\section*{The optimised effective potential equation from the chain rule}

\subsection*{Premises}

Hartree atomic units are used, and c.c.\ denotes the complex conjugate. The Kohn--Sham (KS) orbitals and the density are given by
\begin{equation}
h\phi_k=\varepsilon_k\phi_k,\qquad h=-\tfrac12\nabla^2+v_s(\mathbf r),\qquad n(\mathbf r)=\sum_k f_k|\phi_k(\mathbf r)|^2 .
\label{ks}
\end{equation}

\begin{itemize}
\item[P1.] The potential $v_s$ is real, local and spin independent. The orbitals vanish on the boundary of a bounded connected region. The spectrum is then discrete, the $\phi_k$ form a complete orthonormal set, and the lowest orbital has no interior node.
\item[P2.] The system is closed-shell, with fixed occupations $f_i=2$ for the lowest levels and $f_a=0$ for the rest. Each level that enters $n$ or $E_{xc}$ is nondegenerate.
\item[P3.] $E_{xc}[\{\phi_k\},\{\varepsilon_k\}]$ is real and differentiable, with $\phi_k$, $\phi_k^*$ and $\varepsilon_k$ treated as independent arguments. Sums over levels may be differentiated and integrated term by term.
\item[P4.] $E_{xc}$ is unchanged by phase changes $\phi_k\to e^{i\alpha_k}\phi_k$ and by a common shift $\varepsilon_k\to\varepsilon_k+C$.
\end{itemize}

By the Hohenberg--Kohn theorem for noninteracting electrons, $n$ fixes $v_s$ up to a constant. It therefore fixes the orbitals up to phases and the eigenvalues up to a common shift. By P4, $E_{xc}$ has one value for each such density: it is an implicit density functional.

\begin{itemize}
\item[P5.] This density functional is differentiable. There is a bounded continuous function $v_{xc}$ such that $\delta E_{xc}=\int v_{xc}\,\delta n\,d\mathbf r$ for each $\delta n$ caused by a bounded real change $\delta v_s$.
\end{itemize}

\subsection*{Step 1. Response of orbitals and eigenvalues}

To first order in $\delta v_s$, Eq.~\eqref{ks} gives
\begin{equation}
(h-\varepsilon_k)\,\delta\phi_k=(\delta\varepsilon_k-\delta v_s)\,\phi_k .
\end{equation}
Project on $\phi_k$. The left side vanishes because $h$ is Hermitian, so
\begin{equation}
\delta\varepsilon_k=\int|\phi_k(\mathbf r)|^2\,\delta v_s(\mathbf r)\,d\mathbf r .
\label{deps}
\end{equation}
Project on $\phi_l$ with $l\ne k$. By P2 one may divide by $\varepsilon_l-\varepsilon_k$:
\begin{equation}
\langle\phi_l|\delta\phi_k\rangle=-\frac{\langle\phi_l|\delta v_s|\phi_k\rangle}{\varepsilon_l-\varepsilon_k}.
\end{equation}
Normalisation requires $\mathrm{Re}\,\langle\phi_k|\delta\phi_k\rangle=0$, so the remaining component is $i\alpha_k$ with real $\alpha_k$. Summing the components by completeness,
\begin{equation}
\delta\phi_k(\mathbf r)=i\alpha_k\phi_k(\mathbf r)-\int G_k(\mathbf r,\mathbf r')\,\phi_k(\mathbf r')\,\delta v_s(\mathbf r')\,d\mathbf r',
\label{dphi}
\end{equation}
with the reduced Green function
\begin{equation}
G_k(\mathbf r,\mathbf r')=\sum_{l\ne k}\frac{\phi_l(\mathbf r)\,\phi_l^*(\mathbf r')}{\varepsilon_l-\varepsilon_k}.
\end{equation}
Its definition and orthonormality give
\begin{equation}
G_k^*(\mathbf r',\mathbf r)=G_k(\mathbf r,\mathbf r'),\qquad \int G_k(\mathbf r,\mathbf r')\,\phi_k(\mathbf r')\,d\mathbf r'=0 .
\label{gprop}
\end{equation}

\subsection*{Step 2. Response of the density}

Insert Eq.~\eqref{dphi} in $\delta n=\sum_k f_k\phi_k^*\,\delta\phi_k+\text{c.c.}$ The imaginary terms $i\alpha_k|\phi_k|^2$ cancel against their conjugates. Hence $\delta n(\mathbf r)=\int\chi_s(\mathbf r,\mathbf r')\,\delta v_s(\mathbf r')\,d\mathbf r'$, with
\begin{equation}
\chi_s(\mathbf r,\mathbf r')=-\sum_k f_k\,\phi_k^*(\mathbf r)\,G_k(\mathbf r,\mathbf r')\,\phi_k(\mathbf r')+\text{c.c.}
\label{chi}
\end{equation}
If $k$ and $l$ are both occupied, the term $(k,l)$ cancels the conjugate of the term $(l,k)$, since the numerators agree and the denominators are opposite. The occupied--unoccupied pairs remain:
\begin{equation}
\chi_s(\mathbf r,\mathbf r')=-2\sum_{i,a}\frac{\phi_i^*(\mathbf r)\phi_a(\mathbf r)\,\phi_a^*(\mathbf r')\phi_i(\mathbf r')}{\varepsilon_a-\varepsilon_i}+\text{c.c.}
\label{chiia}
\end{equation}
Exchanging $\mathbf r$ and $\mathbf r'$ turns each term into its conjugate, so $\chi_s$ is real and symmetric.

\subsection*{Step 3. Response of the energy}

By P3,
\begin{equation}
\delta E_{xc}=\sum_k\left\{\int\left[\frac{\delta E_{xc}}{\delta\phi_k^*(\mathbf r')}\,\delta\phi_k^*(\mathbf r')+\text{c.c.}\right]d\mathbf r'+\frac{\partial E_{xc}}{\partial\varepsilon_k}\,\delta\varepsilon_k\right\}.
\label{de}
\end{equation}
The terms in $\alpha_k$ are the change of $E_{xc}$ under a phase rotation and vanish by P4. Drop them, conjugate Eq.~\eqref{dphi} and use Eq.~\eqref{gprop}:
\begin{equation}
\delta\phi_k^*(\mathbf r')=-\int\delta v_s(\mathbf r)\,\phi_k^*(\mathbf r)\,G_k(\mathbf r,\mathbf r')\,d\mathbf r .
\end{equation}
Inserting this and Eq.~\eqref{deps} in Eq.~\eqref{de} gives $\delta E_{xc}=\int\Lambda\,\delta v_s\,d\mathbf r$, where
\begin{equation}
\Lambda(\mathbf r)=\sum_k\left\{-\int\left[\phi_k^*(\mathbf r)\,G_k(\mathbf r,\mathbf r')\,\frac{\delta E_{xc}}{\delta\phi_k^*(\mathbf r')}+\text{c.c.}\right]d\mathbf r'+|\phi_k(\mathbf r)|^2\,\frac{\partial E_{xc}}{\partial\varepsilon_k}\right\}.
\label{lambda}
\end{equation}
The sum covers all levels on which $E_{xc}$ depends, occupied or not.

\subsection*{Step 4. Chain rule}

By P5, Step 2 and the symmetry of $\chi_s$, the same energy change is
\begin{equation}
\delta E_{xc}=\int d\mathbf r\,\delta v_s(\mathbf r)\int\chi_s(\mathbf r,\mathbf r')\,v_{xc}(\mathbf r')\,d\mathbf r' .
\end{equation}
The two expressions agree for arbitrary $\delta v_s$, so the coefficients of $\delta v_s(\mathbf r)$ are equal:
\begin{equation}
\boxed{\int\chi_s(\mathbf r,\mathbf r')\,v_{xc}(\mathbf r')\,d\mathbf r'=\Lambda(\mathbf r)}
\label{oep}
\end{equation}
This is the optimised effective potential (OEP) equation, valid under P1--P5. At given orbitals and eigenvalues it is linear in $v_{xc}$.

\subsection*{Step 5. The free constant}

Equations \eqref{gprop} and \eqref{chi} give
\begin{equation}
\int\chi_s(\mathbf r,\mathbf r')\,d\mathbf r'=0 .
\end{equation}
Thus $v_{xc}+C$ solves Eq.~\eqref{oep} whenever $v_{xc}$ does. By symmetry the left side of Eq.~\eqref{oep} integrates to zero over $\mathbf r$, so a solution requires $\int\Lambda\,d\mathbf r=0$. In Eq.~\eqref{lambda} the orbital terms integrate to zero by Eq.~\eqref{gprop}, which leaves
\begin{equation}
\int\Lambda(\mathbf r)\,d\mathbf r=\sum_k\frac{\partial E_{xc}}{\partial\varepsilon_k}=0 .
\label{sumrule}
\end{equation}
The last equality is the shift invariance in P4, differentiated with respect to $C$.

The constant is the only freedom. Let $q$ be the difference of two real, bounded, continuous solutions. By Eq.~\eqref{chiia},
\begin{equation}
0=\iint q(\mathbf r)\,\chi_s(\mathbf r,\mathbf r')\,q(\mathbf r')\,d\mathbf r\,d\mathbf r'=-4\sum_{i,a}\frac{|\langle\phi_a|q|\phi_i\rangle|^2}{\varepsilon_a-\varepsilon_i}.
\end{equation}
The denominators are positive, so each $\langle\phi_a|q|\phi_i\rangle$ vanishes. By completeness, multiplication by $q$ maps the occupied space into itself. Diagonalise this Hermitian map: $q\tilde\phi_i=q_i\tilde\phi_i$. At each interior point $n=2\sum_i|\tilde\phi_i|^2>0$ by P1, so $q$ equals one of the finitely many $q_i$ there. A continuous function with finitely many values on a connected region is constant.

\subsection*{Step 6. Stationarity of the total energy}

Let $E=T_s+\int v_{\rm ext}\,n\,d\mathbf r+E_H+E_{xc}$, with Hartree energy $E_H$ and Hartree potential $v_H$. The kinetic energy is $T_s=\sum_kf_k\varepsilon_k-\int v_s\,n\,d\mathbf r$, so Eq.~\eqref{deps} gives $\delta T_s=-\int v_s\,\delta n\,d\mathbf r$. With Steps 2 and 3,
\begin{equation}
\frac{\delta E}{\delta v_s(\mathbf r)}=\Lambda(\mathbf r)-\int\chi_s(\mathbf r,\mathbf r')\,[v_s-v_{\rm ext}-v_H](\mathbf r')\,d\mathbf r' .
\label{stat}
\end{equation}
Hence $E$ is stationary in $v_s$ precisely when $v_s-v_{\rm ext}-v_H$ solves Eq.~\eqref{oep}.

\subsection*{Step 7. Two electrons to second order}

Let $\phi_1$ be doubly occupied, and define
\begin{equation}
(ij|kl)=\iint\frac{\phi_i^*(\mathbf r)\phi_j(\mathbf r)\,\phi_k^*(\mathbf r')\phi_l(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d\mathbf r\,d\mathbf r',\qquad w=\tfrac12v_H .
\end{equation}
The exchange energy is $E_x=-(11|11)$, with $\delta E_x/\delta\phi_1^*=-2w\phi_1$. Comparing Eqs.~\eqref{lambda} and \eqref{chi} gives $\Lambda_x=-\int\chi_s\,w\,d\mathbf r'$, so $v_x=-w$ up to a constant.

Define $E_c$ as the second-order Rayleigh--Schr\"odinger energy of the perturbation $1/|\mathbf r_1-\mathbf r_2|-w(\mathbf r_1)-w(\mathbf r_2)$ acting on the KS ground state. Single excitations have the matrix element $(a1|11)-\langle\phi_a|w|\phi_1\rangle=0$. Double excitations give
\begin{equation}
E_c=-\sum_{a,b\ge2}\frac{|(a1|b1)|^2}{D_{ab}},\qquad D_{ab}=\varepsilon_a+\varepsilon_b-2\varepsilon_1 ,
\end{equation}
which satisfies P4.

Take the orbitals real. Let $A_{lk}$ be the derivative of $E_c$ under $\phi_k\to\phi_k+\eta\phi_l$ with respect to real $\eta$ at $\eta=0$. Equation \eqref{lambda} becomes
\begin{equation}
\Lambda_c=\sum_k\sum_{l\ne k}\frac{A_{lk}\,\phi_k\phi_l}{\varepsilon_k-\varepsilon_l}+\sum_k\phi_k^2\,\frac{\partial E_c}{\partial\varepsilon_k}.
\label{lamc}
\end{equation}
With $t_{ab}=(a1|b1)/D_{ab}=t_{ba}$, the variation is $\delta E_c=\sum_{a,b}[-2t_{ab}\,\delta(a1|b1)+t_{ab}^2\,\delta D_{ab}]$. Therefore
\begin{equation}
\begin{aligned}
A_{l1}&=-4\sum_{a,b}t_{ab}\,(al|b1), & A_{la}&=-4\sum_bt_{ab}\,(l1|b1),\\
\frac{\partial E_c}{\partial\varepsilon_1}&=-2\sum_{a,b}t_{ab}^2, & \frac{\partial E_c}{\partial\varepsilon_a}&=2\sum_bt_{ab}^2 .
\end{aligned}
\label{derivs}
\end{equation}
The eigenvalue derivatives sum to zero, as Eq.~\eqref{sumrule} demands.

\subsection*{Illustration: a two-function model of Li$^+$}

The response formulas and Eq.~\eqref{stat} also hold when $h$ is replaced by its matrix in a fixed finite orthonormal basis, since its eigenvectors are complete in that space. For nuclear charge $Z$, assume the basis, defined over all space,
\begin{equation}
u_1=\sqrt{\zeta^3/\pi}\;e^{-\zeta r},\qquad u_2=\frac{3-2\zeta r}{\sqrt3}\,u_1,\qquad \zeta=Z-\tfrac5{16}.
\end{equation}
Assume also a one-parameter KS potential, built from the Coulomb potential $g$ of $u_1^2$:
\begin{equation}
v_s=-\frac Zr+\beta g(r),\qquad g(r)=\frac{1-(1+\zeta r)e^{-2\zeta r}}{r}.
\end{equation}
The results below belong to this model.

For spherical charges, $1/|\mathbf r-\mathbf r'|$ may be replaced by $1/\max(r,r')$. Radial integration gives the matrices of the kinetic energy and of $1/r$, and the Coulomb integrals $J$ between the products $(u_1^2,\,u_1u_2,\,u_2^2)$:
\begin{equation}
T=\zeta^2\begin{pmatrix}\frac12&\frac1{\sqrt3}\\ \frac1{\sqrt3}&\frac76\end{pmatrix},\quad
\frac1r=\zeta\begin{pmatrix}1&\frac1{\sqrt3}\\ \frac1{\sqrt3}&1\end{pmatrix},\quad
J=\zeta\begin{pmatrix}\frac58&\frac5{16\sqrt3}&\frac12\\ \frac5{16\sqrt3}&\frac18&\frac1{4\sqrt3}\\ \frac12&\frac1{4\sqrt3}&\frac7{16}\end{pmatrix}.
\end{equation}
The first row of $J$ holds the matrix elements of $g$. In this basis,
\begin{equation}
h_{12}=\frac{5\zeta(\beta-1)}{16\sqrt3},\qquad h_{22}-h_{11}=\frac{2\zeta^2}3-\frac{\beta\zeta}8 .
\end{equation}
The orbitals are $\phi_1=u_1\cos\theta+u_2\sin\theta$ and $\phi_2=u_2\cos\theta-u_1\sin\theta$, with $\tan2\theta=-2h_{12}/(h_{22}-h_{11})$. Their gap is $\Delta=[(h_{22}-h_{11})^2+4h_{12}^2]^{1/2}$.

Write $g_{kl}=\langle\phi_k|g|\phi_l\rangle$ and $t=(12|12)/(2\Delta)$, so that $E_c=-t\,(12|12)$. Put $v_c=c\,g$, which fixes the free constant by $v_c(\infty)=0$. Projecting Eq.~\eqref{oep} on $g$ gives $\chi_{gg}\,c=\Lambda_g$, where Eqs.~\eqref{chiia}, \eqref{lamc} and \eqref{derivs} yield
\begin{equation}
\chi_{gg}=-\frac{4g_{12}^2}{\Delta},\qquad
\Lambda_g=\frac{4t\,g_{12}}{\Delta}\,\bigl[(22|12)-(11|12)\bigr]+2t^2\,(g_{22}-g_{11}).
\label{proj}
\end{equation}
The first term of $\Lambda_g$ comes from the orbitals and the second from the eigenvalues. Projecting Eq.~\eqref{stat} on $g$, with $v_H+v_x=w$ and $\langle\phi_1|w|\phi_2\rangle=(11|12)$, turns $dE/d\beta=0$ into
\begin{equation}
\beta=\frac{(11|12)}{g_{12}}+c .
\label{sc}
\end{equation}

At $\beta=1$ one has $\theta=0$ and $w=g$, so $\beta=1$ solves Eq.~\eqref{sc} without correlation. On these exchange-level orbitals,
\begin{equation}
\Delta=\frac{\zeta(2Z-1)}3,\qquad t=\frac{\zeta}{16\Delta},\qquad \chi_{gg}=-\frac{25}{12}\,\zeta t,\qquad \Lambda_g=-\left(\frac5{12}+\frac14\right)\zeta t^2,\qquad c=\frac{8t}{25}.
\end{equation}
For Li$^+$, $Z=3$ and $\zeta=2.6875$. In hartree:
\begin{center}
\begin{tabular}{lr}
gap $\Delta$ & 4.479\\
correlation energy $E_c$ & −0.0126\\
response $\chi_{gg}$ & −0.210\\
orbital term of $\Lambda_g$ & −0.00157\\
eigenvalue term of $\Lambda_g$ & −9.45 × 10⁻⁴
\end{tabular}
\end{center}
Thus $c=0.0120$, and $v_c(0)=c\,\zeta$ is 0.03225 hartree. The eigenvalue term supplies $3/8$ of this potential.

Solving Eq.~\eqref{sc} with all quantities evaluated at the current $\beta$ gives $\beta=1.01033$ and $c=0.0119$. The total energy
\begin{equation}
E(\beta)=2\,\langle\phi_1|-\tfrac12\nabla^2-Z/r|\phi_1\rangle+(11|11)+E_c
\end{equation}
falls from -7.235254 hartree at $\beta=1$ to -7.235267 hartree. Direct differentiation of $E(\beta)$ places its stationary point at $\beta=1.01033$, the solution of the projected OEP equation.

How does correlation move the stationary point away from $\beta=1$? The plot shows $E$ and its parts $E-E_c$ and $E_c$ against $\beta$ for $Z=3$, each measured from its value at $\beta=1$. The part $E-E_c$ has its minimum at $\beta=1$, but $E_c$ falls almost linearly, with slope $\Lambda_g$, and so shifts the minimum of the sum to the OEP solution $\beta=1.01033$, marked by the vertical line.

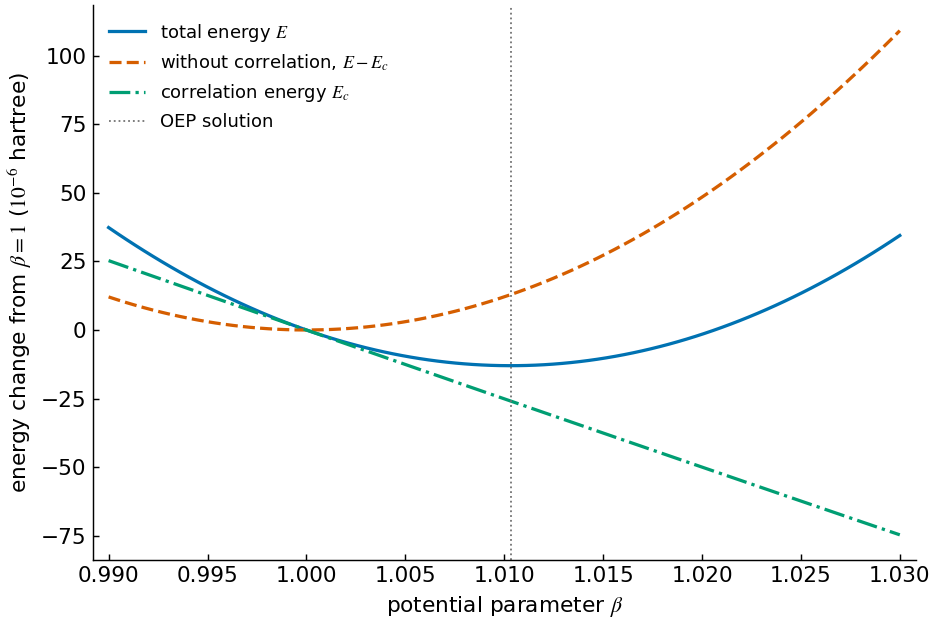

